Critical switching curve of an Fe(001) film on GaAs with uniaxial and fourfold anisotropy

PROBLEM

A laterally infinite Fe(001) film on GaAs is modelled as a single domain whose magnetization has constant magnitude M_s and is confined to the film plane. The x axis lies along [110] and the y axis along [−110]. The angle φ runs from x to the magnetization and is counted positive towards y, so the cube axes [100] and [010] lie at φ = −π/4 and φ = +π/4. A field (B_x, B_y) = μ₀(H_x, H_y) is applied in the plane. Uniform in-plane magnetization of an infinite film creates no magnetic charges, so the demagnetizing energy vanishes. The energy per volume is taken as

w = K₁ α₁²α₂² + K_u sin²φ − M_s (B_x cos φ + B_y sin φ),

where α₁ and α₂ are the direction cosines of the magnetization with respect to [100] and [010]. The substrate enters through the uniaxial term, whose easy axis is assumed to be [110].

Data:
Spin moment per Fe atom, taken as the whole moment: μ = 2.13 μ_B (compiled value, Ekholm 2018)
Atomic density (assumed): n = 8.5 × 10²⁸ m⁻³
Fourfold anisotropy constant (assumed): K₁ = 40 kJ/m³
Uniaxial anisotropy constant (assumed): K_u = 16 kJ/m³

Thermal activation is excluded, the field changes quasi-statically, and the motion is overdamped. The magnetization therefore stays in its local energy minimum as long as that minimum exists, and then slides downhill in φ, at fixed field, to the first minimum it meets. All numerical results are those of this model.

(a) Bring the energy to the form e = g(φ) − h_x cos φ − h_y sin φ. Find the field scale and the easy directions in zero field.

(b) For an arbitrary smooth, 2π-periodic g, derive the curve in the field plane on which an equilibrium loses its stability. Show that the equilibrium directions are tangents to this curve, and give the rule that selects the stable ones.

(c) Evaluate the curve for the film and locate its cusps.

(d) The field is swept from large positive to large negative values along [110], and in a second run along [−110]. For each run find the saturation field, the remanence, the switching field, the state after the jump and the energy released per volume.

(e) Repeat the sweep along [010]. Find the fields at which the magnetization jumps and the angles before and after each jump. Check the state after the first jump with the tangent rule.

SOLUTION

(a) Reduced energy and easy directions

The magnetization is

M_s = nμ = 8.5 × 10²⁸ m⁻³ × 1.98 × 10⁻²³ J/T = 1.68 × 10⁶ A/m.

With α₁ = cos(φ + π/4) and α₂ = sin(φ + π/4), the fourfold factor is α₁²α₂² = (1/4) cos²2φ. Divide w by 2K₁ and define e = w/(2K₁), k = K_u/K₁ and the reduced field vector h = (B_x, B_y)/B_K, with B_K = 2K₁/M_s. Then

e = g(φ) − h_x cos φ − h_y sin φ,  g(φ) = (k/2) sin²φ + (1/8) cos²2φ.  (1)

Since 1 J/(A m²) = 1 T, the data give

B_K = (80000 J/m³)/(1.68 × 10⁶ A/m) = 47.6 mT,  k = 0.40.

Primes on g and e denote derivatives with respect to φ at fixed field:

g′ = (1/2) sin 2φ (k − cos 2φ),  g″ = k cos 2φ − cos 4φ.  (2)

In zero field the equilibria are the zeros of g′. For 0 < k < 1, the directions φ = 0 and π have g″ = k − 1 < 0, and the directions φ = ±π/2 have g″ = −k − 1 < 0, so these four are maxima. The remaining zeros obey cos 2φ = k and have g″ = 1 − k² > 0. The four easy directions are therefore ±φ₀ and π ± φ₀, with

φ₀ = (1/2) arccos k = 33.2°.

(b) The critical curve and the tangent rule

Introduce the unit vectors m = (cos φ, sin φ), along the magnetization, and t = (−sin φ, cos φ), perpendicular to it. They obey m′ = t and t′ = −m. From e = g − h·m it follows that

e′ = g′ − h·t,  e″ = g″ + h·m,  e‴ = g‴ + h·t.  (3)

An equilibrium has e′ = 0 and is stable if e″ > 0. By the implicit function theorem, a minimum with e″ > 0 persists and moves continuously when h changes. Its loss therefore requires e′ = 0 and e″ = 0 together. By (3), these conditions fix both components of the field in the basis m, t: h·t = g′ and h·m = −g″. The critical field is thus h_c(φ) = −g″ m + g′ t, or in Cartesian components

h_cx = −g′ sin φ − g″ cos φ,
h_cy = g′ cos φ − g″ sin φ.  (4)

As φ runs through 2π, (4) traces the closed critical curve. Its parameter is the angle of the magnetization that becomes marginal at that point.

Differentiating h_c gives

dh_c/dφ = −g‴ m − g″ t + g″ t − g′ m = −D m,  with D = g′ + g‴.  (5)

Wherever D ≠ 0, the tangent to the curve is therefore parallel to m. At a simple zero of D the curve reverses its direction of travel and forms a cusp, whose limiting tangent is again parallel to m.

Now fix φ. The equilibrium condition h·t = g′ leaves the component of h along m free, so the fields for which φ is an equilibrium form the straight line

h = h_c(φ) + λ m,  on which e″ = λ.  (6)

The value of e″ follows from (3) and h_c·m = −g″. By (5), this line is the tangent to the critical curve at h_c(φ). This proves the tangent rule: the equilibria in a given field h correspond to the tangents to the critical curve that pass through the point h. An equilibrium is stable if m points from the point of contact towards h (λ > 0), and unstable if m points the opposite way (λ < 0).

The sign of D gives the direction of a jump. On the curve, (3) yields e‴ = g‴ + g′ = D. For a small field change δh with δh·t ≠ 0 and a small angle change δφ, the leading terms of e′ are

e′ ≈ −δh·t + (1/2) D δφ².

If δh·t has the sign of D, this expression has two zeros, a minimum and a maximum. They merge at δh = 0 and are absent on the other side of the curve. At the merger e′ has the sign of D on both sides of the marginal state, so the magnetization slides towards smaller φ if D > 0 and towards larger φ if D < 0.

(c) The curve of the film

Write c = cos φ and s = sin φ. Equation (2) becomes

g′ = sc(k + 1 − 2c²) = sc(k − 1 + 2s²),
g″ = k(c² − s²) − 1 + 8s²c².

Insert the first form of g′ in h_cx and the second in h_cy. With s² + c² = 1,

h_cx = −c(kc² − c² + 6s²c²) = c³(1 − k − 6s²),
h_cy = s(ks² + s² − 6s²c²) = s³(1 + k − 6c²).  (7)

The substitutions φ → −φ and φ → π − φ show that the curve is symmetric about both field axes. From g‴ = −2k sin 2φ + 4 sin 4φ,

D = (3/2) sin 2φ (5 cos 2φ − k).  (8)

For 0 < k < 1 this function has eight simple zeros in one period, so the curve has eight cusps.

Two cusps belong to φ = 0 and π. They lie on the x axis at B_x = ±(1 − k)B_K = ±28.6 mT.

Two belong to φ = ±π/2. They lie on the y axis at B_y = ±(1 + k)B_K = ±66.7 mT.

Four belong to cos 2φ = k/5, that is, to c² = (5 + k)/10 and s² = (5 − k)/10. The brackets in (7) then equal −4c² and −4s², so h_c = (−4c⁵, −4s⁵). The cusp with φ = 42.7° lies at (B_x, B_y) = (−40.8, −27.4) mT, and the other three are its mirror images in the axes.

(d) Sweeps along [110] and [−110]

For a sweep along the direction ψ write h = η(cos ψ, sin ψ), so that the signed field is B = ηB_K. Let q be the component of m along the sweep direction. The two runs are treated together by setting

q = c and a = 1 + k for [110] (ψ = 0),
q = s and a = 1 − k for [−110] (ψ = π/2).

By (7), the critical curve meets the sweep axis at the cusps q = ±1 and at the points where q² = a/6. At the latter points the bracket in the field component along the axis equals −4, so η = −4q³.

To see which of these points ends the occupied state, express (1) through q:

e = constant + q⁴/2 − aq²/2 − ηq.

On each half circle between q = 1 and q = −1, q is a monotonic function of φ. For |q| < 1, equilibrium and stability therefore require

η = 2q³ − aq,  6q² > a.  (9)

The saturated state q = 1 has e″ = η − (2 − a) by (3), and is stable above the saturation field B_sat = (2 − a)B_K. At this cusp it joins the solution (9) continuously, and the magnetization turns into one of two mirror-image states with the same q. At zero field (9) gives the remanence q_r = √(a/2). In reversed field the state persists down to q_c = √(a/6), where the line of the sweep meets the critical curve. The switching field is

B_sw = −4(a/6)^(3/2) B_K.  (10)

At this field a = 6q_c² and η = −4q_c³, so

de/dq = 2q³ − 6q_c²q + 4q_c³ = 2(q − q_c)²(q + 2q_c).

The magnetization slides to q = −2q_c, provided that 2q_c < 1. This means a < 3/2, which holds in both runs. The energy released per volume is 2K₁ times the integral of de/dq from −2q_c to q_c:

Δw = 2K₁ × (3q_c)⁴/6 = (3/4) K₁a².

Quantity | along [110] | along [−110]
a | 1.4 | 0.60
Saturation field B_sat | 28.6 mT | 66.7 mT
Remanence q_r | 0.837 | 0.548
Switching field B_sw | −21.5 mT | −6.03 mT
q before the jump | 0.483 | 0.316
q after the jump | −0.966 | −0.632
Energy released Δw | 58.8 kJ/m³ | 10.8 kJ/m³

(e) Sweep along [010]

For ψ = π/4 the sweep meets the critical curve where h_cx = h_cy. By (7), directions with c = 0 do not satisfy this condition, so put u = tan φ. Using c²(1 + u²) = 1, one finds h_cy − h_cx = c⁵P(u), and the crossings obey

P(u) = (1 + k)u⁵ − (5 − k)u³ + (5 + k)u² − (1 − k) = 0.  (11)

To count the roots, form

dP/du = u[5(1 + k)u³ − 3(5 − k)u + 2(5 + k)].

The cubic in brackets has its local minimum at u* = √[(5 − k)/(5(1 + k))], where its value is 2(5 + k) − 2(5 − k)u* = 3.34 > 0. The cubic thus has one real zero and dP/du has two. By Rolle's theorem P has at most three real roots. Numerical solution gives three; for each, η = √2 h_cx follows from (7) and D from (8).

j | u_j | φ_j | η_j | B_j | D
1 | 0.407 | 22.1° | −0.284 | −13.5 mT | 3.33
2 | −0.298 | -16.6° | 0.136 | 6.48 mT | −3.11
3 | −2.23 | -65.9° | −0.426 | −20.3 mT | 4.17

Because h_c(φ − π) = −h_c(φ), each crossing has a partner at φ_j − π with field −η_j. The sweep crosses the curve six times.

To follow the occupied state, define N(φ) = g′/sin(π/4 − φ). By (3),

e′ = [N(φ) − η] sin(π/4 − φ).

The equilibria obey η = N(φ), and at an equilibrium e″ = N′ sin(π/4 − φ). The zeros of N′ are therefore the crossings just found. On the interval −3π/4 < φ < π/4 the sine is positive, so stability means N′ > 0. At both ends of the interval g′ = k/2 > 0 and N tends to +∞. With the tabulated values, N falls to η₃ at φ₃, rises to η₂ at φ₂, falls to η₁ at φ₁ and then rises without bound. There are two stable branches in this interval:

Branch I: φ₁ < φ < π/4, for η > η₁.
Branch II: φ₃ < φ < φ₂, for η₃ < η < η₂.

The substitution φ → φ − π, η → −η gives the other two stable branches, I* and II*.

The sweep starts on branch I, the branch that extends to arbitrarily large positive η. The magnetization passes through φ₀ at zero field and reaches the end of the branch at η₁. There D > 0, so it slides towards smaller φ. Since η₃ < η₁ < η₂, the first minimum it meets lies on branch II, at the angle φ_a that solves N(φ_a) = η₁.

Branch II ends at η₃, where D > 0 again. Between −3π/4 and φ₃ one has N > η₃, so there is no equilibrium to stop the motion. The magnetization passes −3π/4 and lands on branch I*, at the angle φ_b that solves N(φ_b) = η₃.

The reversal thus takes two jumps, with q = cos(φ − π/4) as the component along the field:

First jump, at B = −13.5 mT: from φ₁ = 22.1° to φ_a = -50.0°, with q changing from 0.921 to -0.088.

Second jump, at B = −20.3 mT: from φ₃ = -65.9° to φ_b = -143.0°, with q changing from -0.356 to -0.990.

The other four crossings, at η = −η₃, −η₁, η₂ and −η₂, create or destroy unoccupied minima and cause no jump.

The component q of m along the sweep direction is plotted against the signed field B for all three runs, with k = 0.40 and B_K = 47.6 mT; the field decreases, so the curves are traversed from right to left. Along [110] and [−110] the magnetization leaves saturation at 28.6 mT and 66.7 mT and reverses in a single jump, at −21.5 mT and −6.03 mT respectively. Along [010] it reverses in two jumps, and the step between −13.5 mT and −20.3 mT is branch II, on which it lies roughly perpendicular to the field.

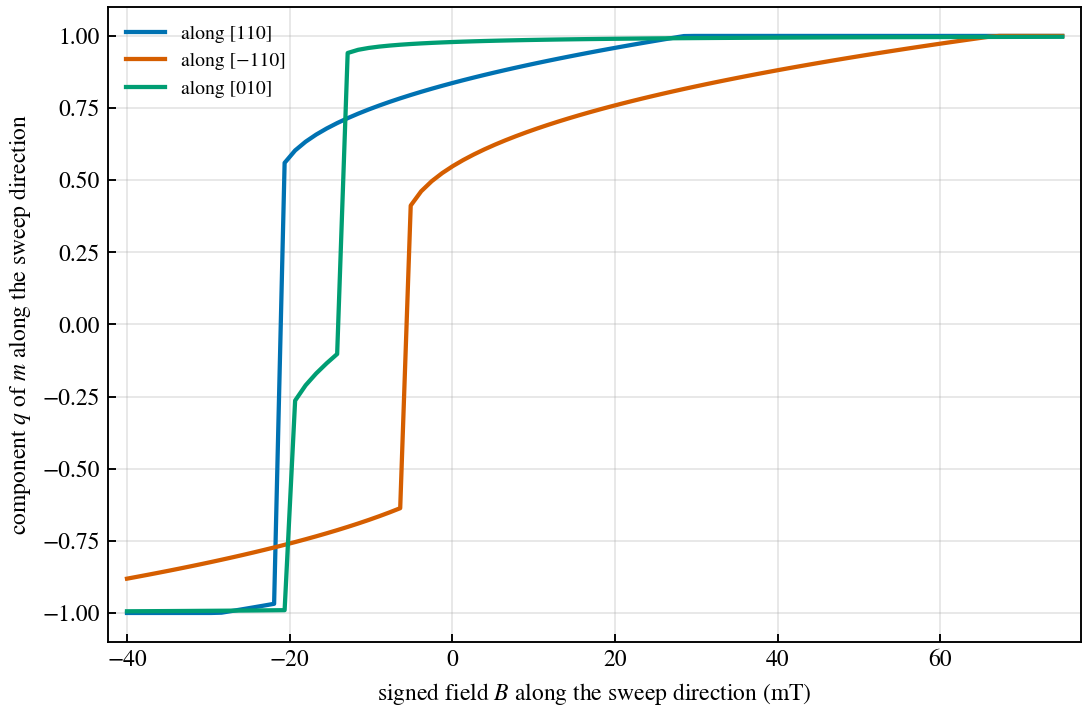

For the check with the tangent rule, (7) gives the point of contact for φ_a:

B_K h_c(φ_a) = (-36.9, 23.1) mT.

The applied field at the first jump is

(B_x, B_y) = (η₁B_K/√2)(1, 1) = (-9.6, -9.6) mT.

The vector from the point of contact to the applied field is

(27.4, -32.6) mT = 42.6 mT × (0.642, -0.766).

The unit vector on the right is m(φ_a), so the tangent at φ_a passes through the applied field as (6) requires. The coefficient corresponds to λ = e″ = 0.894 > 0, and the state reached in the first jump is stable.